\section*{Interface-limited resistance of a projected line cell}

\textbf{Lecturer:} A phase-change line of width $W$ lies on a conducting liner of sheet resistance $R_s$. An amorphous segment fills the line over $0<x<L$, and a crystalline arm of length $d$ adjoins it on each side. The premises are these:
\begin{itemize}
\item The amorphous segment is insulating, so it carries no current along the line or into the liner.
\item Each arm is an equipotential: the left one at $V_0$, the right one at $0$.
\item Arm and liner exchange current through an ohmic interface of specific contact resistivity $r_c$ (resistance times area).
\item The liner is ohmic and thin, so its potential $\varphi$ depends on $x$ alone. It ends where the arms end, and no current crosses its end faces.
\item The state is steady, and $R=V_0/I$ is the resistance between the arms, where $I$ is the current through the liner below the segment.
\end{itemize}

\textbf{Student:} The interface under an arm has area $Wd$. Why isn't its resistance simply $r_c/(Wd)$, which vanishes for long arms?

\textbf{Lecturer:} That expression needs the same current density over the whole area. Let's calculate the density instead. With current counted positive towards $+x$, Ohm's law in the liner reads
\begin{equation}
i(x)=-\frac{W}{R_s}\,\frac{d\varphi}{dx}. \label{ohm}
\end{equation}
Under the left arm the interface feeds a current density $(V_0-\varphi)/r_c$ into the liner. Charge conservation on a strip of length $dx$ gives
\begin{equation}
\frac{di}{dx}=\frac{W}{r_c}\,(V_0-\varphi). \label{cons}
\end{equation}
Put $u=V_0-\varphi$. Then \eqref{ohm} becomes $i=(W/R_s)\,u'$, and inserting this in \eqref{cons} yields
\begin{equation}
u''=\frac{u}{L_T^2},\qquad L_T=\sqrt{\frac{r_c}{R_s}}. \label{ode}
\end{equation}
The length $L_T$ is the transfer length.

\textbf{Student:} A second-order equation needs two conditions. Which ones do you have?

\textbf{Lecturer:} At the end face $i(-d)=0$, so $u'(-d)=0$. The general solution combines $\cosh[(x+d)/L_T]$ and $\sinh[(x+d)/L_T]$, and the zero slope removes the second. At $x=0$ the liner current must equal $I$. Hence
\begin{equation}
u(x)=A\cosh\frac{x+d}{L_T},\qquad
I=\frac{W}{R_s}\,\frac{A}{L_T}\,\sinh\frac{d}{L_T}. \label{sol}
\end{equation}
The voltage between the arm and the liner at the segment edge is $u(0)=A\cosh(d/L_T)$. Dividing it by $I$ gives the resistance of one transition from arm to liner:
\begin{equation}
R_c=\frac{u(0)}{I}=\frac{R_sL_T}{W}\coth\frac{d}{L_T}. \label{rc}
\end{equation}

\textbf{Student:} And where has my $r_c/(Wd)$ gone?

\textbf{Lecturer:} Use $R_sL_T=r_c/L_T$ to write \eqref{rc} as
\begin{equation}
R_c=\frac{r_c}{Wd}\left[\frac{d}{L_T}\coth\frac{d}{L_T}\right].
\end{equation}
Since $y\coth y\to1$ as $y\to0$, your expression is the limit of short arms, $d/L_T\to0$. For long arms, $d/L_T\to\infty$, we have $\coth(d/L_T)\to1$ and
\begin{equation}
R_c\to\frac{R_sL_T}{W}=\frac{\sqrt{R_sr_c}}{W}=\frac{r_c}{WL_T}. \label{long}
\end{equation}
The effective contact area is then $WL_T$, and lengthening the arm further does not enlarge it.

\textbf{Student:} You've treated the left arm. On the right the current leaves the liner. Couldn't a sign change there cancel the offset?

\textbf{Lecturer:} Under the right arm, conservation gives $di/dx=-W\varphi/r_c$. With \eqref{ohm} this is $\varphi''=\varphi/L_T^2$, and the end condition is $\varphi'(L+d)=0$. Therefore
\begin{equation}
\varphi=B\cosh\frac{L+d-x}{L_T},\qquad
I=i(L)=\frac{W}{R_s}\,\frac{B}{L_T}\,\sinh\frac{d}{L_T}.
\end{equation}
The ratio $\varphi(L)/I$ is again $R_c$, with a positive sign. Under the insulating segment $i=I$ is constant, so integrating \eqref{ohm} from $0$ to $L$ gives $\varphi(0)-\varphi(L)=IR_sL/W$. Adding the three voltage drops,
\begin{equation}
V_0=\bigl[V_0-\varphi(0)\bigr]+\bigl[\varphi(0)-\varphi(L)\bigr]+\varphi(L)
=I\left(2R_c+\frac{R_sL}{W}\right).
\end{equation}
In the limit of long arms, \eqref{long} turns this into
\begin{equation}
\boxed{R=\frac{R_sL+2\sqrt{R_sr_c}}{W}=\frac{R_s}{W}\,(L+2L_T)} \label{main}
\end{equation}
The offset equals the resistance of a liner strip of length $2L_T$. It exceeds the term $R_sL/W$ when $L<2L_T$; this is the interface-limited range.

\textbf{Student:} I object to the offset. At $L=0$ there is no amorphous material, the arms touch, and $R$ between them should be zero.

\textbf{Lecturer:} At $L=0$ touching arms cannot hold the two different potentials that the derivation assumes. Equation \eqref{main} is derived for $L>0$, and its intercept is the extrapolation of that straight line.

\textbf{Student:} Then is the whole offset dissipated at the interface?

\textbf{Lecturer:} Calculate the power. Let $z$ be the distance from the segment edge into a long arm. From \eqref{sol}, the magnitude of the liner current becomes $Ie^{-z/L_T}$, and the interface current density becomes $Ie^{-z/L_T}/(WL_T)$. The liner under one arm dissipates
\begin{equation}
P_l=\int_0^\infty \frac{R_s}{W}\,I^2e^{-2z/L_T}\,dz=\frac{I^2R_sL_T}{2W},
\end{equation}
and the interface dissipates
\begin{equation}
P_i=\int_0^\infty r_c\,\frac{I^2e^{-2z/L_T}}{W^2L_T^2}\,W\,dz
=\frac{I^2r_c}{2WL_T}=\frac{I^2R_sL_T}{2W}.
\end{equation}
Half of the offset power is released in the liner and half at the interface. The sum $P_l+P_i=I^2R_sL_T/W$ reproduces \eqref{long} by a separate route.

\textbf{Student:} So how do I get $r_c$ from a sweep of $L$, if the offset mixes it with $R_s$?

\textbf{Lecturer:} Take cells with equal $W$, $R_s$ and $r_c$, and fit $R=sL+b$. Comparison with \eqref{main} gives $s=R_s/W$ and $b=2\sqrt{R_sr_c}/W$. Squaring $b$ and dividing by $4s$ leaves $r_c/W$, so
\begin{equation}
R_s=Ws,\qquad L_T=\frac{b}{2s},\qquad r_c=\frac{Wb^2}{4s}. \label{extract}
\end{equation}

\textbf{Student:} What if every amorphous segment is longer than its nominal length by the same $\delta$?

\textbf{Lecturer:} Then $R=s(L_{\rm nom}+\delta)+b$. The slope is unchanged, but the fitted intercept is $b'=b+s\delta$. The corrected value is
\begin{equation}
r_c=\frac{W(b'-s\delta)^2}{4s}. \label{shift}
\end{equation}

\textbf{Student:} Show me with numbers.

\textbf{Lecturer:} Take a model cell with $W=$ 100 nm and arms of length $d=$ 200 nm. The four resistance readings below are made up for this exercise, so the results describe the model cell.

\begin{center}
\begin{tabular}{ccc}
$L$ (nm) & reading (k$\Omega$) & fitted line (k$\Omega$)\\ \hline
20 & 8.1 & 8.07\\
80 & 13.9 & 14.04\\
140 & 20.2 & 20.01\\
200 & 25.9 & 25.98
\end{tabular}
\end{center}

The line comes from unweighted least squares. With bars for means over the four cells,
\begin{equation}
s=\frac{\sum_j(L_j-\bar L)(R_j-\bar R)}{\sum_j(L_j-\bar L)^2},\qquad b=\bar R-s\bar L.
\end{equation}
This gives $s=$ 99.5 $\Omega$/nm and $b=$ 6.08 k$\Omega$. By \eqref{extract}, the sheet resistance is 9.95 k$\Omega$ per square, the transfer length is 30.6 nm, and
\begin{center}
$r_c=$ 9.29 $\Omega\,\mu$m$^2$.
\end{center}
The offset corresponds to $2L_T=$ 61.1 nm of liner. It makes up 75.3\% of the fitted resistance at the shortest $L$ and 23.4\% at the longest, so the sweep starts inside the interface-limited range and ends outside it.

At what segment length does the liner below the segment overtake the offset? The plot shows the readings and the fitted line for $W=$ 100 nm and $d=$ 200 nm, with the liner term $sL$ and the offset $b$ also drawn separately. These two cross at $L=2L_T=$ 61.1 nm, and only the shortest cell lies to the left of the crossing.

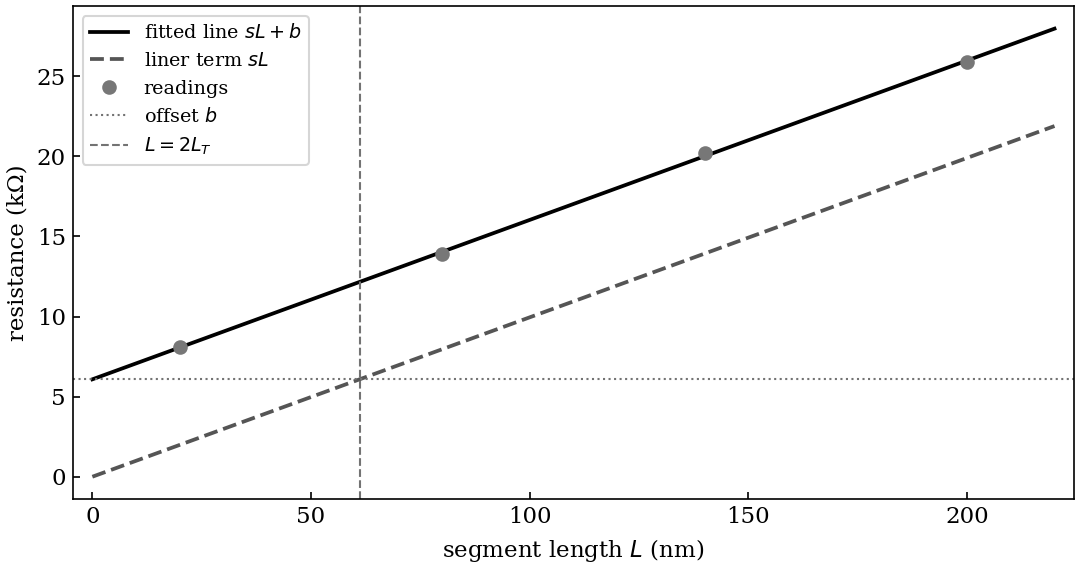

\textbf{Student:} Your arms are finite. Are they long enough for that formula?

\textbf{Lecturer:} Write $\lambda=b/(2s)$ for the value just found. With finite arms, \eqref{rc} requires $L_T\coth(d/L_T)=\lambda$. Since $\coth$ exceeds 1, $L_T<\lambda$; since $\coth$ falls as its argument grows, the relative error obeys
\begin{equation}
\frac{\lambda-L_T}{L_T}=\coth\frac{d}{L_T}-1<\coth\frac{d}{\lambda}-1=\frac{2}{e^{2d/\lambda}-1}.
\end{equation}
Here the bound is 4.1 parts per million.

\textbf{Student:} And the length error?

\textbf{Lecturer:} For an assumed $\delta=$ 5 nm, \eqref{shift} lowers $r_c$ to 7.83 $\Omega\,\mu$m$^2$, a reduction of 15.7\%. In this model cell the common length shift changes the extracted $r_c$ far more than the finite arms do.